SYMMETRIC TOP: LIMITS AND SCALING OF THE ROTATIONAL PARTITION FUNCTION

1. Model and dimensionless groups

Premises: a rigid symmetric top in a nondegenerate, totally symmetric vibronic state; no external field; Boltzmann populations at temperature T. Rotational constants are energies: B = ħ²/(2I⊥) for the two equal moments of inertia, G = ħ²/(2I∥) for the figure axis. G stands for A in a prolate top (G > B) and for C in an oblate top (G < B). Measured from J = 0, the levels are

E = BJ(J+1) + (G − B)K²,  J = 0, 1, 2, …,  K = −J, …, J,

each with 2J+1 orientations in space. The three energies B, G and kT form two independent groups, x = B/kT and r = G/B. With y = rx = G/kT, the sum over all rotor states is

Z = Σ_J Σ_K (2J+1) exp[−xJ(J+1) − (y − x)K²].  (1)

The partition function q counts the states allowed by exchange symmetry and is divided by the number of nuclear spin states. If the rotational group of the molecule has σ elements, the identity contributes Z/σ to q. Section 6 treats the other elements.

Scaling. Multiplying all masses by μ and all lengths by λ divides B and G by μλ². So Z depends on the shape r and on μλ²T, and every crossover temperature scales as 1/(μλ²). A crossover here is a point where two asymptotes, or two correction terms, are equal.

Range of r. Let ζ be the coordinate along the figure axis, measured from the centre of mass. Then I⊥ = I∥/2 + Σ m_i ζ_i², so r = I⊥/I∥ ≥ 1/2, with equality for a planar top.

Classical limit. Put u = J + 1/2, so that J(J+1) = u² − 1/4. For x → 0 at fixed r, drop the 1/4 and replace the sums by integrals. The integral of 2u exp(−xu²) from |K| to ∞ is exp(−xK²)/x, and the K integral gives

Z_cl = √(π/(x²y)) = √(π(kT)³/(GB²)).  (2)

Since x ∝ ħ², corrections in powers of x are corrections in powers of ħ².

2. Reduction to one integral

Define the Gaussian average over the real line,

⟨f⟩_a = (πa)^(−1/2) ∫ f(t) exp(−t²/a) dt,  ⟨t²ⁿ⟩_a = (2n−1)!! (a/2)ⁿ.

Take an oblate top, d = x − y > 0. Then exp(dK²) = ⟨exp(2Kt)⟩_d, and the K sum is geometric: Σ_K exp(2Kt) = sinh(2ut)/sinh t. Hence

Z = exp(x/4) ⟨S(t)/sinh t⟩_d,  S(t) = Σ_u u exp(2ut − xu²),  (3)

where u now runs over ±1/2, ±3/2, …. Poisson summation gives a sum over all integers ℓ:

S(t) = √π x^(−3/2) Σ_ℓ (−1)^ℓ (t + iπℓ) exp[(t + iπℓ)²/x].  (4)

In the term ℓ = 0 the two Gaussians combine into one with 1/w = 1/d − 1/x, that is w = x(1/r − 1). Using w/d = x/y,

Z = Z_cl exp(x/4) ⟨t/sinh t⟩_w (1 + ε),  (5)

where ε collects the terms ℓ ≠ 0. A pair ±ℓ replaces the numerator t in (5) by

2(−1)^ℓ exp(−π²ℓ²/x) [t cos(2πℓt/x) − πℓ sin(2πℓt/x)].

A sine is no larger in modulus than its argument, so

|ε| ≤ 2 Σ_(ℓ≥1) (1 + 2π²ℓ²/x) exp(−π²ℓ²/x).  (6)

Thus ε vanishes faster than any power of x.

3. High temperature: x → 0 at fixed r

Expand the partial fractions

t/sinh t = 1 + 2 Σ_(j≥1) (−1)^j t²/(t² + π²j²)

in t² and average term by term. The average in (5) becomes 1 + Σ_(n≥1) a_n zⁿ, with

z = −w = (1 − B/G)(B/kT),
a_n = 2η(2n)(2n−1)!!/(2π²)ⁿ,  η(2n) = Σ_(j≥1) (−1)^(j−1)/j²ⁿ.

For a prolate top put p = y − x > 0 and use exp(−pK²) = ⟨exp(2iKt)⟩_p. In (3), S(t)/sinh t is then taken at imaginary argument, where it remains finite. The integrand has Gaussian peaks with exponential factors exp(−π²ℓ²/y). By Laplace's method the central peak gives the power series: t/sin t, averaged term by term with the parameter (1/p + 1/x)⁻¹ = z. The coefficients of t/sin t are those of t/sinh t with all signs positive, so the same series in z results. For both shapes,

Z/σ = (1/σ) √(π(kT)³/(GB²)) exp(B/4kT) [1 + z/12 + 7z²/480 + 31z³/(2⁷·63) + …].  (7)

The premises are x ≪ 1 and y ≪ π².

Divergence. At large n the ratio a_(n+1)/a_n approaches (2n+1)/(2π²). For z ≠ 0 the terms shrink until n ≈ π²/|z| and then grow: the series is asymptotic.

Error for an oblate top. The remainder of the expanded partial fractions is an alternating sum over j with decreasing terms, so it has the sign of the first omitted term. These signs alternate with n. Successive partial sums therefore bracket ⟨t/sinh t⟩_w, and the error is smaller than the first omitted term.

Thermodynamics. Since 7/480 − 1/288 = 1/90,

ln(Z/Z_cl) = x/4 + z/12 + z²/90 + O(x³).  (8)

Per molecule, U = −kT x ∂ln Z/∂x and c_rot = k x² ∂²ln Z/∂x² at fixed r. Hence

U = 3kT/2 − (B/12)(4 − B/G) − kT z²/45 + …,
c_rot/k = 3/2 + z²/45 + O(x³).  (9)

The first quantum correction is a constant shift of the energy and drops out of the heat capacity.

4. Limits of the shape

From r ≥ 1/2 follows −x ≤ z < x, so small x implies small z for every shape. The first-order term of (8) is (x/12)(4 − 1/r). It rises from x/6 for a planar top through x/4 for a spherical top towards x/3.

Planar top, r = 1/2. Here z = −x, and multiplying out (7) gives

Z = √(2π/x³) [1 + x/6 + x²/40 + …].

A small departure from planarity makes r = 1/2 + ν, with ν = Σ m_i ζ_i²/I∥. At fixed B, (2) and (8) show that ln Z changes by −ν(1 − x/3), to first order in ν and in x.

Spherical top, r = 1. Here z = 0 and the bracket in (7) equals 1. The Gaussian in (5) shrinks to t = 0, and the pair ℓ = ±1 gives the leading correction:

Z = √(π/x³) exp(x/4) [1 + 2(2π²/x − 1) exp(−π²/x) + …].

Close to r = 1 the bracket in (7) is 1 + x(r − 1)/12 to first order.

Needle, r ≫ 1. Now y can be large while x ≪ 1, so the K sum is kept discrete. Apply the midpoint Euler–Maclaurin formula to f(u) = 2u exp(−xu²). The sum over J ≥ |K| is the integral from |K| to ∞ plus f′(|K|)/24 + …, which gives

Z = (1/x) Σ_K exp(−yK²) [1 + x/3 − x²K²/6 + O(x²)].

The mean of K² is at most of order 1/y, so the K² term is at most of relative order x/r. Dropping it,

Z ≈ Θ(y)(1 + x/3)/x,  Θ(y) = Σ_K exp(−yK²).  (10)

The direct sum and its Poisson transform give the two regimes:

y ≫ 1:  Θ = 1 + 2 exp(−y) + …,  so Z ∝ T (linear rotor);
y ≪ π²:  Θ = √(π/y) [1 + 2 exp(−π²/y) + …],  so Z ∝ T^(3/2).

The asymptotes cross at y = π, that is kT = G/π. There Θ exceeds each of them by 8.6 %.

5. Low temperature: x ≫ 1

The levels J = 0 and J = 1 give

Z = 1 + 6 exp[−(x + y)] + 3 exp(−2x) + ….

The omitted levels lie at or above the smaller of 6B and 2B + 4G. As T → 0 at fixed r, the leading correction comes from K = ±1 in an oblate top and from K = 0 in a prolate top.

For r < π there is one crossover: Z_cl meets the limit Z = 1 at x = (π/r)^(1/3). For r > π there are two. The T^(3/2) asymptote gives way to the linear-rotor asymptote 1/x at kT = G/π, and this meets Z = 1 at kT = B.

6. Corrections to the symmetry number

Model benzene as two concentric, aligned regular hexagons in one plane: six spinless carbon nuclei and six protons of spin 1/2. Then C = B/2, σ = 12, and there are 2⁶ = 64 spin states. Assume equilibrium among the nuclear spin species.

The total wavefunction changes sign under an odd permutation of protons. Projection on such states gives

q = Σ_g χ_g Z_g/(12·64).

Here Z_g is the trace, over rotor states, of the rotation g times the Boltzmann operator. The factor χ_g is the sign of the proton permutation times 2 to the power of its number of cycles:

identity: χ = 64
two turns by ±π/3 about the figure axis: χ = −2
two turns by ±2π/3: χ = 4
one turn by π: χ = −8
three half-turns about in-plane axes through nuclei: χ = 16
three half-turns about in-plane axes between nuclei: χ = −8

The turn by θ about the figure axis inserts exp(iKθ) into (1); call the result Z(θ). An in-plane half-turn sends K to −K, so its trace comes from K = 0:

Z⊥ = Σ_J (−1)^J (2J+1) exp[−xJ(J+1)].

Collecting terms defines the exchange correction δ:

12q = Z − Z(π/3)/16 + Z(2π/3)/8 − Z(π)/8 + 3Z⊥/8 = Z(1 + δ).  (11)

Small x. The factor exp(iKθ) replaces t by s = t + iθ/2 in S(t)/sinh t. For ℓ = 0, complete the square:

−t²/d + s²/x = −(s − iθx/(2y))²/w − θ²/(4y).

For a planar top the Gaussian is centred at s = iθ. Moving the path there crosses no pole of 1/sinh s if θ < π. So for θ = π/3 and θ = 2π/3,

Z(θ)/Z = (θ/sin θ) exp[−θ²/(2x)] [1 + O(x)].

Apart from powers of x, term ℓ of (4) contributes at most exp[−(θ/2 + πℓ)²/x]. The terms ℓ ≠ 0 are therefore exponentially smaller at these two angles, and Z(π)/Z is at most of order exp[−π²/(4x)]. By (4), Z⊥ = −i exp(x/4) S(iπ/2) carries this last factor too. The turn by π/3 thus dominates:

δ ≈ −[π/(24√3)] exp(−b),  b = π²/(18x).  (12)

The relative error of replacing q by Z/12 is exponentially small for b ≫ 1, that is kT ≫ 36C/π². The exponent b is 18 times smaller than the exponent π²/x in (6). Adding δ to ln Z and differentiating twice,

c_rot/k ≈ 3/2 + x²/45 + b(b − 2)δ.  (13)

Frozen spin species. Write the share of species Γ in q as q_Γ = p_Γ(Z/12)(1 + δ_Γ), where p_Γ is its high-temperature fraction; then Σ p_Γ δ_Γ = δ. Suppose the jet cools the gas with the fractions fixed at p_Γ. Then U and c_rot follow from Σ p_Γ ln q_Γ, which equals a constant plus ln Z + δ to first order in the δ_Γ. To that order (13) holds for the frozen mixture as well.

Large x. Reading (11) level by level gives the spin weights in 64q. They are 7 for K = 0 with even J and 3 for K = 0 with odd J. For the pairs K = ±1, ±2, ±3 they are 11, 9, 14. Including the factor 2J+1,

64q = 7 + 33 exp(−3x/2) + 9 exp(−2x) + 45 exp(−4x) + ….  (14)

As T → 0, q tends to 7/64 while Z/12 tends to 1/12, so δ → 5/16.

7. Numbers for a jet at 5 K

Take assumed hexagon radii of 1.4 Å for carbon and 2.5 Å for hydrogen, with masses of 12 amu and 1.008 amu. All values below belong to this model. They start from

I∥ = 179 amu Å²,  B/hc = 0.188 cm⁻¹,  B/k = 0.271 K,
x = −z = 0.0542,  y = 0.0271,  b = 10.1.

The pieces of (7), (12) and (6) are:

Z_cl/12 = 16.54330
exp(x/4) = 1.013648
z/12 = −0.00452
7z²/480 = 4.29 × 10⁻⁵
31z³/(2⁷·63) = −6.13 × 10⁻⁷
δ from (12) = −3.07 × 10⁻⁶
bound on |ε| = 6.5 × 10⁻⁷⁷

The series through z² gives Z/12 = 16.69403. Direct summation gives Z/12 = 16.69402 and q = 16.69397, so that δ = −3.06 × 10⁻⁶. The classical value lies 0.90 % below Z. In magnitude δ lies between the z² and z³ terms, so carrying (7) to z³ leaves out a larger term of q than it adds.

The magnitude of each relative correction, the three terms in z of (7) and the exchange term δ of (12), is plotted against T for this model, with B/k = 0.271 K and r = 1/2 held fixed. On the logarithmic axes the series terms are straight lines, while |δ| falls exponentially with T. On cooling, |δ| overtakes the z³ term at 6.1 K and the z² term at 3.3 K, but it stays below the first-order term.

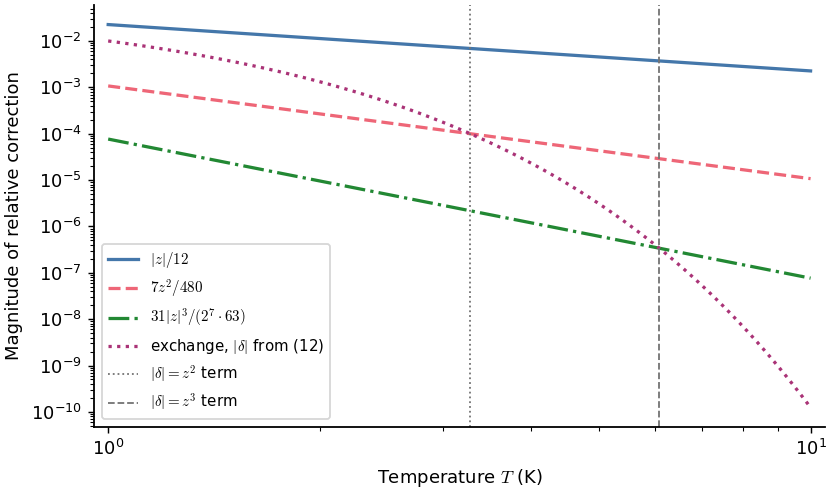

In (13), x²/45 = 6.53 × 10⁻⁵ and b(b − 2)δ = −2.52 × 10⁻⁴. Their sum is −1.86 × 10⁻⁴; direct summation gives c_rot/k − 3/2 = −1.88 × 10⁻⁴. The exchange term is the larger one and puts c_rot below 3k/2.

Crossovers on cooling, with δ from (12) and the roots taken at large b:

|δ| equals the z³ term of (7) at 6.1 K.
The two corrections in (13) cancel at 6.1 K.
The first correction x/6 reaches 0.01 at 4.5 K.
|δ| equals the z² term of (7) at 3.3 K.
The exponent b falls to 1 at 0.49 K.
Z_cl/12 meets the ground-state value 7/64 at 0.18 K.

In the table, "series" is (7) through z². The last two columns are direct sums of (1) and (11), with the spin species in equilibrium.

T/K | x | Z_cl/12 | series | Z/12 | q
5 | 0.0542 | 16.54330 | 16.69403 | 16.69402 | 16.69397
2 | 0.136 | 4.18516 | 4.28168 | 4.28164 | 4.27601
1 | 0.271 | 1.4797 | 1.5494 | 1.5493 | 1.5343
0.5 | 0.542 | 0.5231 | 0.5746 | 0.5743 | 0.5666
0.1 | 2.71 | 0.0468 | 0.0812 | 0.0930 | 0.119

In every row, replacing q by Z/12 causes a larger error than replacing Z/12 by the series.